# Skewness of the threshold voltage of a 4 nm silicon sheet

## Problem

An n-channel transistor has an undoped silicon sheet of nominal thickness $t_0$ = 4 nm between two identical gates held at the same voltage $V_G$. Each device has a uniform thickness $t=t_0+x$. From device to device the error $x$ is Gaussian, with zero mean and standard deviation $s$ = 0.2 nm. The temperature is $T$ = 300 K. The threshold $V_{th}$ is defined as the gate voltage at which the number of electrons per area reaches $n_{th}$ = 10¹⁰ cm⁻². The static dielectric constant of silicon is $\kappa$ = 11.7 (compiled value, Ioffe Institute).

The sheet is described by the following model.

- Its faces are infinitely high walls. The electrons occupy one isotropic parabolic valley with an assumed mass $m$ = 0.3 $m_e$. Results that rest on this mass belong to the model and are not properties of silicon.
- The channel is long, and its electrons are in equilibrium with the source and obey Boltzmann statistics.
- The electron charge is left out of the electrostatics. The conduction band edge is then flat across the sheet and follows the gates as $E_c-E_F=\Phi-qV_G$, where $q$ is the elementary charge and the constant $\Phi$ does not depend on $t$.

**(a)** Find $V_{th}(t)$ and, keeping the ground subband, the coefficients of the parabola $V_{th}=V_0+ax+bx^2/2$.

**(b)** Derive the mean, variance and skewness of this parabola, and evaluate them.

**(c)** Compare the skewness with that of the unexpanded thickness law, with the Gaussian cut at $\pm ks$, $k$ = 6.

**(d)** For the same cut distribution, find the fractions of devices whose threshold lies more than $\Delta$ = 20 mV above and below $V_0$.

## Solution

### (a) From thickness to threshold

**How a subband energy becomes a gate voltage.** With $\zeta$ measured across the sheet, the wave functions that vanish at both walls are $\sin(j\pi\zeta/t)$, $j=1,2,\dots$ Their energies above the band edge are

$$E_j=j^2E_1,\qquad E_1(t)=\frac{\pi^2\hbar^2}{2mt^2}.$$

Each subband has the density of states $m/(\pi\hbar^2)$ per area, spin included. Integrating it with the Boltzmann factor and adding the subbands gives

$$n=N\,e^{(qV_G-\Phi-E_1)/k_BT}\,S,\qquad N=\frac{mk_BT}{\pi\hbar^2},\qquad S=\sum_{j\ge1}e^{-(j^2-1)E_1/k_BT}.$$

Setting $n=n_{th}$ and solving for the gate voltage,

$$V_{th}=V_c+\frac{E_1(t)}{q}-\frac{k_BT}{q}\ln S,\qquad V_c=\frac{\Phi}{q}+\frac{k_BT}{q}\ln\frac{n_{th}}{N}.\tag{1}$$

The criterion counts electrons per area, and $N$ contains no thickness. Hence $V_c$ is the same for all devices and drops out of every central moment.

**What strong confinement means here.** At the nominal thickness,

$E_1$ = 0.376 eV nm² / [0.3 × (4 nm)²] = 78.3 meV,

where the numerator is $\pi^2\hbar^2/(2m_e)$. The second subband lies $3E_1$ higher, which is 9.09 times $k_BT$. The last term of (1) then has the magnitude 2.9 μV, against $V_1=E_1(t_0)/q$ = 78.3 mV. From here on we keep the ground subband alone and set $S=1$.

**Two premises in numbers.** The ratio $n_{th}/N$ is 0.0031, so the occupation of the lowest state at threshold is far below one, as Boltzmann statistics requires. For a symmetric electron distribution, Gauss's law bounds the field inside the sheet by $qn_{th}/(2\kappa\varepsilon_0)$. The potential therefore varies between face and centre by at most $qn_{th}t_0/(4\kappa\varepsilon_0)$ = 0.15 mV. The voltage that the same charge drops across the gate dielectrics is fixed by $n_{th}$, so including it would shift $V_c$ equally in all devices.

**Slope and curvature come from one power law.** Let $y=V_{th}-V_0$ be the departure from the nominal threshold $V_0=V_c+V_1$, and let $u=x/t_0$. Then

$$y=V_1\left[\frac{1}{(1+u)^2}-1\right]=V_1\left(-2u+3u^2-4u^3+5u^4-\dots\right),\tag{2}$$

where the series holds for $|u|<1$. Matching the first two terms to $ax+bx^2/2$ gives

$a=-2V_1/t_0$ = −2 × 78.3 mV / 4 nm = −39.2 mV/nm,

$b=6V_1/t_0^2$ = 6 × 78.3 mV / (4 nm)² = 29.4 mV/nm².

The slope is negative and the curvature positive. Thinning the sheet raises the threshold by more than an equal thickening lowers it.

### (b) Moments of the parabola

**The Gaussian averages needed.** Angle brackets denote the average over devices. The Gaussian density $p(x)$ obeys $p'=-xp/s^2$, so an integration by parts gives $\langle x^{l}\rangle=(l-1)s^2\langle x^{l-2}\rangle$ for $l\ge2$. Odd moments vanish, and

$$\langle x^2\rangle=s^2,\qquad\langle x^4\rangle=3s^4,\qquad\langle x^6\rangle=15s^6.$$

Skewness is defined as $\gamma=\mu_3/\sigma^3$, where $\sigma^2$ and $\mu_3$ are the second and third moments of $y$ about its mean.

**The mean has to be subtracted first.** Although $x$ has zero mean, $\langle y\rangle=bs^2/2$. The centred variable is

$$y-\langle y\rangle=ax+\frac b2\,(x^2-s^2).$$

Its first part is odd in $x$ and its second part is even. On squaring, the cross term is odd and averages to zero. With $\langle(x^2-s^2)^2\rangle=(3-2+1)s^4=2s^4$,

$$\sigma^2=a^2s^2+\tfrac12b^2s^4.\tag{3}$$

**The two parts are uncorrelated but not independent.** Both are functions of the same $x$, and this shows in the cube. Of its four terms, those with one or three factors $ax$ are odd and vanish on averaging. The other two give

$$\mu_3=3a^2\,\frac b2\,\langle x^2(x^2-s^2)\rangle+\frac{b^3}{8}\,\langle(x^2-s^2)^3\rangle.$$

The first average is $(3-1)s^4=2s^4$, and the second is $(15-9+3-1)s^6=8s^6$. Thus $\mu_3=3a^2bs^4+b^3s^6$, and

$$\boxed{\gamma=\frac{3a^2bs^4+b^3s^6}{\left(a^2s^2+\tfrac12b^2s^4\right)^{3/2}}}\tag{4}$$

This holds for a Gaussian $x$ and a quadratic response with $a$ and $b$ not both zero. The term $3a^2bs^4$ is the cross term, which would vanish for independent parts. The sign of $\gamma$ is that of $b$. The sign of $a$ does not enter, because replacing $x$ by $-x$ reverses $a$ and leaves the Gaussian unchanged.

**Weak curvature is a condition on one pure number.** For $a\ne0$ define $r=bs/|a|$. Its magnitude is the fractional change of the slope over one standard deviation of thickness. Dividing the numerator and denominator of (4) by $|a|^3s^3$, and then differentiating,

$$\gamma=\frac{3r+r^3}{(1+r^2/2)^{3/2}},\qquad\frac{d\gamma}{dr}=\frac{3}{(1+r^2/2)^{5/2}}.$$

The derivative lies between $3(1-5r^2/4)$ and $3$. Integrating these bounds from $r=0$ gives

$$1-\frac{5}{12}r^2\le\frac{\gamma}{3r}\le1,\qquad\text{so}\qquad\gamma\approx\frac{3bs}{|a|}\quad\text{for }|r|\ll1.\tag{5}$$

The derivative is also positive everywhere, so $\gamma$ rises monotonically towards its limit $2\sqrt2$ as $r\to\infty$. A parabola in one Gaussian variable therefore cannot produce a skewness of magnitude greater than $2\sqrt2$.

**The numbers.** The linear spread is $|a|s$ = 7.83 mV, and the mean lies $bs^2/2$ = 0.588 mV above $V_0$. The central moments are

$\sigma^2$ = 61.37 mV² + 0.69 mV² = 62.06 mV²,

$\mu_3$ = 216.3 mV³ + 1.6 mV³ = 218.0 mV³.

The units cancel in the ratio:

$\gamma$ = 218.0 mV³ / (7.878 mV)³ = **0.446**.

**The assumed mass cancels.** Both $a$ and $b$ are proportional to $V_1$. With the relative thickness error $\epsilon=s/t_0$ = 0.0500, we have $r=3\epsilon$ = 0.150, and (5) becomes

$$\gamma\approx9\,\frac{s}{t_0}.\tag{6}$$

Its value is 0.450. In the ground-subband model at fixed $s$, the linear spread scales as $1/(mt_0^3)$, while the leading skewness scales as $1/t_0$ and contains no mass.

### (c) The unexpanded law

**Why the Gaussian must be cut.** An uncut Gaussian has a nonzero density at $t=0$, where $1/t^2$ is not integrable. The law (2) then has no finite mean, and no skewness is defined. We keep $|x|\le ks$, that is, thicknesses from 2.8 nm to 5.2 nm, and renormalise. With $z=x/s$, the average of a function $f$ is

$$\langle f\rangle=\frac{\int_{-k}^{k}f\,e^{-z^2/2}\,dz}{\int_{-k}^{k}e^{-z^2/2}\,dz}.$$

Numerical integration of (2) with $u=\epsilon z$ gives the last row of the table. The first two rows use the uncut Gaussian.

| Response | $\langle y\rangle$ (mV) | $\sigma$ (mV) | $\gamma$ |
|---|---|---|---|
| Straight line | 0 | 7.83 | 0 |
| Parabola | 0.588 | 7.88 | 0.446 |
| Unexpanded law | 0.595 | 8.00 | 0.465 |

Moving the cut to $k$ = 8 gives a skewness of 0.465, so the result does not depend on the choice between these two cuts at the precision shown.

**The parabola omits terms of an order that it keeps.** The unexpanded law is more skewed than (6), whereas (4) is less skewed. To see why, add $cx^3/6+dx^4/24$ to the response and expand in $s$, using the Gaussian moments term by term. The centred variable gains $cx^3/6+d(x^4-3s^4)/24$.

The variance gains $2a(c/6)\langle x^4\rangle=acs^4$. The third moment gains two terms of order $s^6$:

$$6\,a\,\frac b2\,\frac c6\,\langle x^4(x^2-s^2)\rangle=6abc\,s^6,\qquad3a^2\frac{d}{24}\langle x^2(x^4-3s^4)\rangle=\frac32a^2d\,s^6.$$

Each of the two averages equals $12s^6$. The expansions are therefore

$$\sigma^2=a^2s^2+\left(\tfrac12b^2+ac\right)s^4+\dots,$$

$$\mu_3=3a^2bs^4+\left(b^3+6abc+\tfrac32a^2d\right)s^6+\dots$$

The new terms stand beside $b^2/2$ and $b^3$ at the same powers of $s$. From (2), $c=-24V_1/t_0^3$ and $d=120V_1/t_0^4$, which gives

$$\sigma^2=4V_1^2\epsilon^2\left(1+\tfrac{33}{2}\epsilon^2+\dots\right),\qquad\mu_3=72V_1^3\epsilon^4\left(1+37\epsilon^2+\dots\right),$$

$$\gamma=9\epsilon\left(1+\tfrac{49}{4}\epsilon^2+\dots\right).\tag{7}$$

The two terms of (7) give 0.4638, against 0.4645 from the integration. Expanding (4) instead gives $9\epsilon(1-\tfrac{15}{4}\epsilon^2+\dots)$. The parabola reproduces the leading term of the inverse-square law, but its first correction has the opposite sign. For this sheet the short formula (6) is consequently closer to the unexpanded law than (4) is.

The skewness curves start together along the line $9s/t_0$ and separate as the thickness spread grows: the unexpanded law bends upward, as the series (7) predicts, while the parabola bends downward. They are plotted against $s$ at fixed $t_0$ = 4 nm, with the Gaussian cut at $k$ = 6 for the unexpanded law. At the marked value $s$ = 0.2 nm, the parabola falls short of the unexpanded law by 4.0 %.

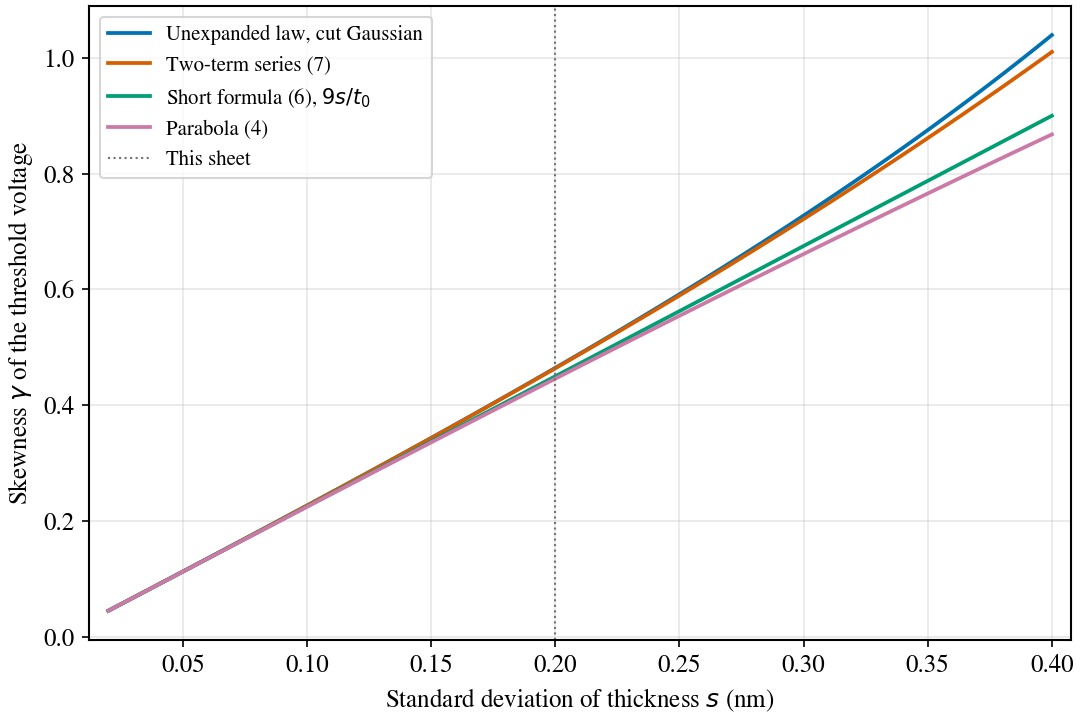

### (d) The two tails

**A monotonic law needs no moments for its tails.** The straight line and the law (2) fall monotonically with thickness. The parabola falls up to its vertex at $u=1/3$, or $z$ = 6.67, which lies outside the cut. Within the cut, all three responses therefore have the median $V_0$, and each voltage limit corresponds to a single thickness.

Put $v=\pm\Delta/V_1$, of magnitude 0.255. Solving $y/V_1=v$ gives

$$u_{\text{line}}=-\frac v2,\qquad u_{\text{parabola}}=\frac{1-\sqrt{1+3v}}{3},\qquad u_{\text{unexpanded}}=\frac{1}{\sqrt{1+v}}-1.$$

With $z_*=u/\epsilon$ and $Q(z)=\tfrac12\operatorname{erfc}(z/\sqrt2)$, the fraction of devices beyond the limit is

$$P=\frac{Q(|z_*|)-Q(k)}{1-2Q(k)}.$$

| Response | $z_*$ at $+\Delta$ | Fraction above (%) | $z_*$ at $-\Delta$ | Fraction below (%) |
|---|---|---|---|---|
| Straight line | −2.55 | 0.534 | 2.55 | 0.534 |
| Parabola | −2.19 | 1.42 | 3.44 | 0.0290 |
| Unexpanded law | −2.15 | 1.58 | 3.18 | 0.0747 |

**The parabola undercounts both tails.** Subtracting it from (2) leaves

$$y-V_1(-2u+3u^2)=-V_1\,\frac{u^3(4+3u)}{(1+u)^2},$$

which is positive for thin sheets and negative for thick ones. On either side, the unexpanded law reaches the voltage limit at a smaller thickness error than the parabola does.

**The spread changes little, but the tails become unequal.** In the model, the standard deviation from the unexpanded law exceeds the linear value by 2.1 %. Yet the fraction above $V_0+\Delta$ is 3.0 times the linear prediction, and it is 21 times the fraction below $V_0-\Delta$. In all, 1.66 % of the devices fall outside the window, against 1.07 % for the straight line. Most of them are high-threshold devices, with sheets thinner than 3.57 nm.